\section{The Plefka expansion and the Thouless--Anderson--Palmer equations}

\subsection{Model and conventions}

Consider a finite number $N$ of classical Ising spins $s_i=\pm1$ in canonical equilibrium at a temperature $T>0$, with $\beta=1/(k_BT)$ and the Hamiltonian
\begin{equation}
H_\lambda=-\lambda\sum_{i<j}J_{ij}s_is_j-\sum_i h_is_i .
\label{eq:H}
\end{equation}
The couplings $J_{ij}=J_{ji}$ and the fields $h_i$ are real and have the dimension of energy, and $J_{ii}=0$. A positive coupling favours parallel spins. A sum over $i<j$ counts each pair once, and a sum over a single index runs over all sites. The real, dimensionless parameter $\lambda$ counts powers of the coupling: $\lambda=0$ describes independent spins and $\lambda=1$ the system of interest.

Introduce the reduced fields $a_i=\beta h_i$, the reduced interaction $W=\beta\sum_{i<j}J_{ij}s_is_j$, and the logarithm of the partition function,
\begin{equation}
\Phi(a,\lambda)=\ln Z=\ln\sum_{s}\exp\Big(\sum_i a_is_i+\lambda W\Big).
\label{eq:Phi}
\end{equation}
The free energy is $F=-\Phi/\beta$. Angular brackets denote the thermal average with the weights in \eqref{eq:Phi}. Differentiation gives the magnetisations and their covariance matrix,
\begin{equation}
\frac{\partial\Phi}{\partial a_i}=\langle s_i\rangle,\qquad
\frac{\partial^2\Phi}{\partial a_i\partial a_j}
=C_{ij}=\langle s_is_j\rangle-\langle s_i\rangle\langle s_j\rangle .
\label{eq:cov}
\end{equation}
The susceptibility matrix is therefore $\chi_{ij}=\partial\langle s_i\rangle/\partial h_j=\beta C_{ij}$.

\subsection{The Gibbs potential}

Prescribe numbers $m_i$ with $|m_i|<1$. The Gibbs potential $G$ and its reduced form $\Gamma=\beta G$ are defined by the Legendre transform
\begin{equation}
\Gamma(m,\lambda)=\max_a\Big[\sum_i a_im_i-\Phi(a,\lambda)\Big].
\label{eq:Gamma}
\end{equation}
The maximum exists and is unique, for the following reasons. Keeping in \eqref{eq:Phi} a single configuration in which each spin points along its field gives $\Phi\ge\sum_i|a_i|-|\lambda|\max_s|W|$. The bracket in \eqref{eq:Gamma} is thus at most $-\sum_i(1-|m_i|)|a_i|+|\lambda|\max_s|W|$, which tends to $-\infty$ as $|a|\to\infty$, so a maximum is attained at finite $a$. Furthermore, for a nonzero real vector $u$, the form $\sum_{ij}u_iC_{ij}u_j$ is the variance of $\sum_iu_is_i$. This variable is not constant and every configuration has positive weight, so $C$ is positive definite and the bracket is strictly concave in $a$.

At the maximum the fields $a_i(m,\lambda)$ satisfy $\langle s_i\rangle=m_i$: they are the fields needed to hold the magnetisations at the prescribed values. Since the bracket is stationary in $a$, the dependence of $a$ on $m$ drops out of its first derivative, and
\begin{equation}
\frac{\partial G}{\partial m_i}=h_i,\qquad
\frac{\partial^2G}{\partial m_i\partial m_j}=(\chi^{-1})_{ij},\qquad
F=G-\sum_ih_im_i .
\label{eq:state}
\end{equation}
The first relation is the equation of state, and the second follows from it because $\partial h/\partial m$ is the inverse of $\partial m/\partial h$.

The conditions $\partial\Phi/\partial a_i=m_i$ are analytic in $a$, $m$ and $\lambda$, and their Jacobian $C$ is invertible. By the analytic implicit function theorem, $a_i$ and $\Gamma$ are analytic in $m$ and $\lambda$. Mixed derivatives therefore commute, and at fixed $m$ the Taylor series
\begin{equation}
G(m,\lambda)=\sum_{n=0}^{\infty}\lambda^nG_n(m),\qquad
G_n=\frac{1}{\beta\,n!}\,\frac{\partial^n\Gamma}{\partial\lambda^n}\bigg|_{\lambda=0},
\label{eq:series}
\end{equation}
has a nonzero radius of convergence. This series is the Plefka expansion. The function $\Gamma$ depends on $\lambda$ and $\beta$ through the product $\lambda\beta$, so for given $N$, $m$ and couplings the series converges at $\lambda=1$ if the temperature is high enough.

\subsection{Derivatives at fixed magnetisations}

Let a prime denote $\partial/\partial\lambda$ at fixed $m$ and $\beta$, and write $\delta_i=s_i-m_i$. Stationarity of \eqref{eq:Gamma} in $a$ gives
\begin{equation}
\Gamma'=-\frac{\partial\Phi}{\partial\lambda}\bigg|_a=-\langle W\rangle .
\label{eq:d1}
\end{equation}
For the higher derivatives the change of the fields with $\lambda$ has to be included. Substituting $\Phi=\sum_ia_im_i-\Gamma$ puts the probability of a configuration in the form
\begin{equation}
p(s)=\exp\Big(\sum_ia_i\delta_i+\lambda W+\Gamma\Big).
\end{equation}
Its logarithmic derivative is, by \eqref{eq:d1},
\begin{equation}
U\equiv(\ln p)'=W-\langle W\rangle+\sum_ia_i'\,\delta_i .
\label{eq:U}
\end{equation}
Hence, for any function $O$ of the spins and of $\lambda$ that is differentiable in $\lambda$,
\begin{equation}
\langle O\rangle'=\langle O'\rangle+\langle OU\rangle .
\label{eq:rule}
\end{equation}
Apply this rule to $O=1$ and to $O=\delta_i$. Neither depends on $\lambda$, and their averages are fixed at $1$ and $0$, so
\begin{equation}
\langle U\rangle=0,\qquad\langle\delta_iU\rangle=0 .
\label{eq:orth}
\end{equation}
Thus the product of $U$ with a constant, or with a linear combination of the $\delta_i$, has zero average.

Differentiating \eqref{eq:d1} with \eqref{eq:rule} gives $\Gamma''=-\langle WU\rangle$. By \eqref{eq:U}, $W$ differs from $U$ by a constant and a linear combination of the $\delta_i$, and \eqref{eq:orth} yields
\begin{equation}
\Gamma''=-\langle U^2\rangle .
\label{eq:d2}
\end{equation}
One more differentiation gives $\Gamma'''=-\langle U^3\rangle-2\langle UU'\rangle$. Here $U'=\Gamma''+\sum_ia_i''\delta_i$ is again a constant plus a linear combination of the $\delta_i$. Therefore $\langle UU'\rangle=0$ and
\begin{equation}
\Gamma'''=-\langle U^3\rangle .
\label{eq:d3}
\end{equation}
Equations \eqref{eq:d1}, \eqref{eq:d2} and \eqref{eq:d3} hold at every real $\lambda$.

\subsection{The coefficients through third order}

\paragraph{Zeroth order.}
At $\lambda=0$ the spins are independent and $\Phi=\sum_i\ln(2\cosh a_i)$. The constraint gives $a_i=\mathrm{artanh}\,m_i$, and spin $i$ takes the value $s_i$ with probability $(1+m_is_i)/2$. Inserting these fields in \eqref{eq:Gamma} gives $G_0=-TS_0$, with the entropy
\begin{equation}
S_0(m)=-k_B\sum_i\Big[\frac{1+m_i}{2}\ln\frac{1+m_i}{2}
+\frac{1-m_i}{2}\ln\frac{1-m_i}{2}\Big].
\label{eq:S0}
\end{equation}
Averages at $\lambda=0$, marked by a subscript $0$, factorise over the sites. From $s_i^2=1$ the single-site moments are
\begin{equation}
\langle\delta_i\rangle_0=0,\qquad
\langle\delta_i^2\rangle_0=1-m_i^2\equiv v_i,\qquad
\langle\delta_i^3\rangle_0=-2m_iv_i .
\label{eq:moments}
\end{equation}

\paragraph{First order.}
For $i\ne j$ one has $\langle s_is_j\rangle_0=m_im_j$, so \eqref{eq:d1} gives
\begin{equation}
G_1=-\sum_{i<j}J_{ij}m_im_j .
\label{eq:G1}
\end{equation}
Since $a_i=\partial\Gamma/\partial m_i$ and the derivatives commute, the initial rate of change of the fields is
\begin{equation}
a_i'\big|_{\lambda=0}=\beta\,\frac{\partial G_1}{\partial m_i}=-\beta\sum_jJ_{ij}m_j .
\end{equation}
Insert this in \eqref{eq:U} and collect the terms that belong to each pair. The coefficient of $\beta J_{ij}$ is $s_is_j-m_im_j-m_j\delta_i-m_i\delta_j$, which equals $\delta_i\delta_j$. At $\lambda=0$, therefore, $U$ reduces to
\begin{equation}
U_0=\beta\sum_{i<j}J_{ij}\,\delta_i\delta_j .
\label{eq:U0}
\end{equation}

\paragraph{Second order.}
Call each pair in \eqref{eq:U0} a bond. A power of $U_0$ is a sum over products of bonds, and by \eqref{eq:moments} a product has zero average if some site occurs in it just once. Two different bonds leave at least two such sites. The nonzero terms of $\langle U_0^2\rangle_0$ are consequently those in which the same bond is taken twice, each with average $\beta^2J_{ij}^2v_iv_j$. Equations \eqref{eq:series} and \eqref{eq:d2} give
\begin{equation}
G_2=-\frac{\beta}{2}\sum_{i<j}J_{ij}^2v_iv_j .
\label{eq:G2}
\end{equation}

\paragraph{Third order.}
Three bonds have six ends. If each site involved is to occur at least twice, they involve two or three sites. With two sites, the same bond is taken three times, and $\langle\delta_i^3\rangle_0\langle\delta_j^3\rangle_0=4m_iv_im_jv_j$. With three sites, each occurs twice and the bonds form a triangle, which appears in $3!=6$ orders in the expansion of $U_0^3$. Dividing by $3!$ as required by \eqref{eq:series}, one obtains from \eqref{eq:d3}
\begin{equation}
G_3=-\frac{2\beta^2}{3}\sum_{i<j}J_{ij}^3\,m_iv_i\,m_jv_j
-\beta^2\sum_{i<j<k}J_{ij}J_{jk}J_{ki}\,v_iv_jv_k .
\label{eq:G3}
\end{equation}

\subsection{The TAP equations}

Truncating \eqref{eq:series} after the second order and setting $\lambda=1$ defines the Thouless--Anderson--Palmer (TAP) potential,
\begin{equation}
G_{\mathrm{TAP}}=-TS_0(m)-\sum_{i<j}J_{ij}m_im_j
-\frac{\beta}{2}\sum_{i<j}J_{ij}^2(1-m_i^2)(1-m_j^2).
\label{eq:GTAP}
\end{equation}
Within the radius of convergence, $G-G_{\mathrm{TAP}}$ is the sum of the orders $n\ge3$, beginning with \eqref{eq:G3}. To form the equation of state, note that $\partial(-TS_0)/\partial m_i=k_BT\,\mathrm{artanh}\,m_i$, that $\partial v_i/\partial m_i=-2m_i$, and that site $i$ belongs to one pair with each other site $j$. The first relation in \eqref{eq:state} becomes
\begin{equation}
h_i=k_BT\,\mathrm{artanh}\,m_i-\sum_jJ_{ij}m_j+\beta m_iR_i,\qquad
R_i=\sum_jJ_{ij}^2v_j .
\label{eq:hTAP}
\end{equation}
Solving for the argument of the inverse hyperbolic tangent gives the TAP equations,
\begin{equation}
m_i=\tanh\beta\Big[h_i+\sum_jJ_{ij}m_j-\beta m_i\sum_jJ_{ij}^2(1-m_j^2)\Big].
\label{eq:TAP}
\end{equation}
Truncation after $G_1$ omits the last term and gives the Weiss mean-field equations.

The last term is the Onsager reaction term. The bracket in \eqref{eq:TAP} can be written as
\begin{equation}
h_i+\sum_jJ_{ij}\big(m_j-\beta v_j\,J_{ij}m_i\big).
\end{equation}
An independent spin $j$ has the susceptibility $\beta v_j$, so $\beta v_jJ_{ij}m_i$ is its linear response to the mean field $J_{ij}m_i$ of spin $i$. The reaction term thus removes from the field on spin $i$ the part that this spin induces through its partners.

\paragraph{Susceptibility.}
Restore $\lambda$ in \eqref{eq:hTAP} and differentiate with respect to $m_j$. By \eqref{eq:state},
\begin{equation}
\chi^{-1}=D-\lambda J+\lambda^2Q+O(\lambda^3),
\label{eq:chiinv}
\end{equation}
where $J$ is the matrix of the couplings, $D$ is diagonal with $D_{ii}=1/(\beta v_i)$, and
\begin{equation}
Q_{ii}=\beta R_i,\qquad Q_{ij}=-2\beta J_{ij}^2m_im_j\quad(i\ne j).
\end{equation}
Inversion as a power series gives
\begin{equation}
\chi=D^{-1}+\lambda D^{-1}JD^{-1}
+\lambda^2D^{-1}\big(JD^{-1}J-Q\big)D^{-1}+O(\lambda^3).
\end{equation}
The term linear in $\lambda$ has zero diagonal because $J_{ii}=0$. The quadratic term has zero diagonal because $(JD^{-1}J)_{ii}=\beta R_i=Q_{ii}$. The TAP potential therefore satisfies through second order the identity $\chi_{ii}=\beta(1-m_i^2)$, which follows from \eqref{eq:cov} and $s_i^2=1$. In the Weiss approximation $Q$ is absent, and the identity is violated at second order by $\lambda^2\beta^3v_i^2R_i$.

\paragraph{A condition for a unique solution.}
The Hessian of $\beta G_{\mathrm{TAP}}$ is $\beta(D-J+Q)$. Its diagonal elements are at least $1$, and in each row the absolute values of the other elements sum to at most
\begin{equation}
\rho=\max_i\sum_j\big(\beta|J_{ij}|+2\beta^2J_{ij}^2\big).
\label{eq:rho}
\end{equation}
If $\rho<1$, Gershgorin's theorem makes this symmetric matrix positive definite, and $G_{\mathrm{TAP}}-\sum_ih_im_i$ is strictly convex in the cube $|m_i|<1$. This function extends continuously to the closed cube. Its minimum lies in the interior, because $\mathrm{artanh}\,m_i$ diverges at the faces while the other terms of the gradient stay bounded. For $\rho<1$ the TAP equations thus have one and only one solution.

\subsection{Size of the terms at large $N$}

In this subsection $\beta$ is fixed, and the $m_i$ are prescribed independently of the couplings, with $N^{-1}\sum_im_i^2\to q$ and $0<q<1$ as $N\to\infty$.

First take uniform couplings $J_{ij}=J_0/N$ for $i\ne j$. The mean field $\sum_jJ_{ij}m_j$ differs from $J_0$ times the magnetisation per spin by at most $|J_0|/N$. Since $0<v_i\le1$ and there are fewer than $N^2/2$ pairs,
\begin{equation}
R_i\le\frac{J_0^2}{N},\qquad\frac{|G_2|}{N}\le\frac{\beta J_0^2}{4N}.
\end{equation}
The reaction term and the second-order potential per spin vanish in the limit, and \eqref{eq:hTAP} reduces to the Weiss equation of state.

Now let the $J_{ij}$ with $i<j$ be independent Gaussian variables of zero mean and variance $\sigma^2/N$, so that their size is proportional to $N^{-1/2}$. An overbar denotes the average over the couplings. The Gaussian moments are $\overline{J_{ij}^4}=3\sigma^4/N^2$ and $\overline{J_{ij}^6}=15\sigma^6/N^3$, and the variance of $J_{ij}^2$ is $2\sigma^4/N^2$. The mean field on site $i$ is Gaussian with zero mean and a variance that tends to $\sigma^2q$. The terms of $R_i$ are non-negative, and
\begin{equation}
\overline{R_i}=\frac{\sigma^2}{N}\sum_{j\ne i}v_j\to\sigma^2(1-q),\qquad
\mathrm{Var}\,R_i\le\frac{2\sigma^4}{N}.
\end{equation}
The reaction term therefore tends in mean square to $\beta\sigma^2(1-q)m_i$, and is of the same order $N^0$ as the mean field. In the same way, \eqref{eq:G2} gives
\begin{equation}
\overline{G_2}=-\frac{\beta\sigma^2}{4N}\Big[\Big(\sum_iv_i\Big)^2-\sum_iv_i^2\Big],\qquad
\mathrm{Var}\,G_2\le\frac{\beta^2\sigma^4}{4},
\end{equation}
so that, again in mean square,
\begin{equation}
\frac{G_2}{N}\to-\frac{\beta\sigma^2}{4}(1-q)^2 .
\end{equation}
The second-order term is extensive for these couplings.

The third order adds to the right side of \eqref{eq:hTAP} the field
\begin{equation}
\frac{\partial G_3}{\partial m_i}
=-\frac{2\beta^2}{3}(1-3m_i^2)\sum_jJ_{ij}^3m_jv_j
+2\beta^2m_i\sum_{j<k}J_{ij}J_{jk}J_{ki}v_jv_k .
\label{eq:h3}
\end{equation}
Each term has zero mean. Distinct terms are uncorrelated, because their product contains some coupling to an odd power. The first sum has fewer than $N$ nonzero terms and the second fewer than $N^2/2$. With $|1-3m_i^2|\le2$ it follows that
\begin{equation}
\overline{\Big(\frac{\partial G_3}{\partial m_i}\Big)^2}
\le\beta^4\sigma^6\Big(\frac{80}{3N^2}+\frac{2}{N}\Big)\to0 .
\end{equation}
For prescribed magnetisations, the equation of state through third order is thus
\begin{equation}
h_i=k_BT\,\mathrm{artanh}\,m_i-\sum_jJ_{ij}m_j+\beta\sigma^2(1-q)\,m_i ,
\end{equation}
up to terms that vanish in mean square as $N\to\infty$.

\subsection{Illustration: a cluster in a dilute dipolar magnet}

Take a model for a dilute dipolar magnet of the LiHo$_x$Y$_{1-x}$F$_4$ kind, in which a fraction $x$ of the lattice sites carries an Ising moment $\mu s_i$ along the $z$ axis and the other sites are non-magnetic. Assume a simple cubic lattice of spacing $d=0.4$~nm, a moment $\mu=7\,\mu_B$, and point-dipole forces as the sole interaction. The lattice, these parameters and the arrangement below are assumed, so the results are those of the model and not of the compound.

Two such moments at a distance $r_{ij}$, joined by a line at the angle $\theta_{ij}$ to the $z$ axis, have the energy $-J_{ij}s_is_j$ with, in SI units,
\begin{equation}
J_{ij}=J_D\,\frac{3\cos^2\theta_{ij}-1}{(r_{ij}/d)^3},\qquad
J_D=\frac{\mu_0\mu^2}{4\pi d^3}.
\end{equation}
The assumed parameters give $J_D/k_B=0.477$~K. Consider an isolated block of $2\times3\times3$ sites with $x=2/9$, whose four moments, numbered 1 to 4, lie at $(0,0,0)$, $(1,2,0)$, $(1,0,2)$ and $(0,2,2)$ in units of $d$. The six couplings form three equal pairs:
\begin{equation}
\begin{aligned}
K_1&=\beta J_{12}=\beta J_{34}=-\beta J_D/5^{3/2},\\
K_2&=\beta J_{13}=\beta J_{24}=7\beta J_D/5^{5/2},\\
K_3&=\beta J_{14}=\beta J_{23}=\beta J_D/(32\sqrt2).
\end{aligned}
\end{equation}
At $T=0.25$~K they are $K_1=-0.1706$, $K_2=0.2389$ and $K_3=0.0422$. A uniform field $B=0.02$~T along $z$ gives the reduced field $b=\beta\mu B=0.3762$ on every site.

Each site has one bond of each kind, and so has each of the four triangles. Define $\kappa_n=K_1^n+K_2^n+K_3^n$ and $P=K_1K_2K_3$, with the values $\kappa_1=0.1104$, $\kappa_2=0.0880$, $\kappa_3=0.00874$ and $P=-0.00172$. The permutations that exchange the sites in two pairs leave the Hamiltonian unchanged and carry any site into any other, so the four thermal magnetisations are equal. Equation \eqref{eq:rho} gives $\rho=0.628<1$. The TAP solution is therefore unique, and hence shares this symmetry.

With $m_i=m$ and $v=1-m^2$, the reduced potential per spin through third order is
\begin{equation}
g(m)=\frac{\beta G}{4}
=-\frac{S_0}{4k_B}-\frac{\kappa_1}{2}m^2-\frac{\kappa_2}{4}v^2
-\Big[\frac{\kappa_3}{3}m^2v^2+Pv^3\Big],
\label{eq:g}
\end{equation}
and the equation of state $b=dg/dm$ reads
\begin{equation}
b=\mathrm{artanh}\,m-\kappa_1m+\kappa_2mv
-\Big[\frac{2\kappa_3}{3}mv(1-3m^2)-6Pmv^2\Big].
\label{eq:b}
\end{equation}
The square brackets contain the third order. For every truncation of \eqref{eq:b}, the slope of the right side on $|m|<1$ is at least $1-|\kappa_1|-2\kappa_2-\frac83|\kappa_3|-6|P|=0.680$. This is positive, so each truncation has a single root. The reduced free energy per spin is $f=\beta F/4=g(m)-bm$ at that root, with $g$ truncated at the same order.

For comparison, the sum over all 16 configurations can be done directly. The two fully aligned configurations have $W=2\kappa_1$. The eight with one spin opposed to the other three have $W=0$ and total spin $\pm2$. The six with zero total spin have $W=4K_n-2\kappa_1$, twice for each $n=1,2,3$. Hence
\begin{equation}
Z=2e^{2\kappa_1}\cosh4b+8\cosh2b+2e^{-2\kappa_1}\sum_{n=1}^{3}e^{4K_n},
\end{equation}
and the full sum gives
\begin{equation}
m_*=\frac14\frac{\partial\ln Z}{\partial b}
=\frac{2e^{2\kappa_1}\sinh4b+4\sinh2b}{Z},\qquad f_*=-\frac14\ln Z .
\end{equation}
The results are as follows.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Truncation & $m$ & $m-m_*$ & $f$ & $f-f_*$\\
\hline
Independent spins & $0.3594$ & $-0.0139$ & $-0.76229$ & $0.02314$\\
First order (Weiss) & $0.3969$ & $0.0236$ & $-0.77017$ & $0.01526$\\
Second order (TAP) & $0.3705$ & $-0.0028$ & $-0.78616$ & $-0.00073$\\
Third order & $0.3740$ & $0.0007$ & $-0.78536$ & $0.00006$\\
Full sum & $0.3733$ & & $-0.78543$ & \\
\hline
\end{tabular}
\end{center}

The dipolar couplings have both signs and partly cancel in $\kappa_1$, which sets the mean field, whereas their squares add in $\kappa_2$, which sets the reaction term. At the TAP solution the reaction term removes a fraction $\kappa_2v/\kappa_1=0.69$ of the mean field. The Weiss equation, which lacks this term, overestimates the magnetisation of the cluster by 6.3\%, and the TAP equation underestimates it by 0.76\%. From the first to the second order, and again from the second to the third, the absolute errors of both $m$ and $f$ decrease.

The error $|m-m_*|$ of each truncation is plotted against the temperature for the same cluster at the fixed field $B=0.02$ T. The reduced couplings shrink as $T$ rises, and the errors fall the faster, the higher the order that is kept. At the temperature of the table, $T=0.25$ K, the Weiss result is further from the full sum than that of independent spins and overtakes it only at higher temperatures, whereas the TAP result is better than both over the whole range.

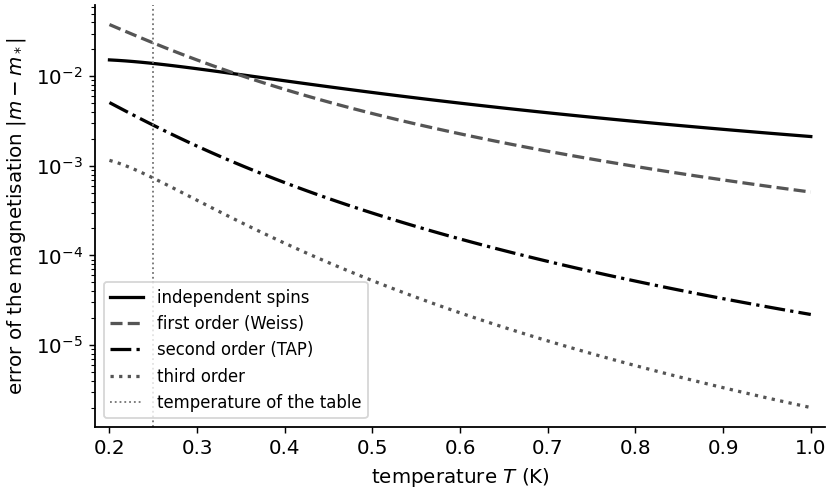

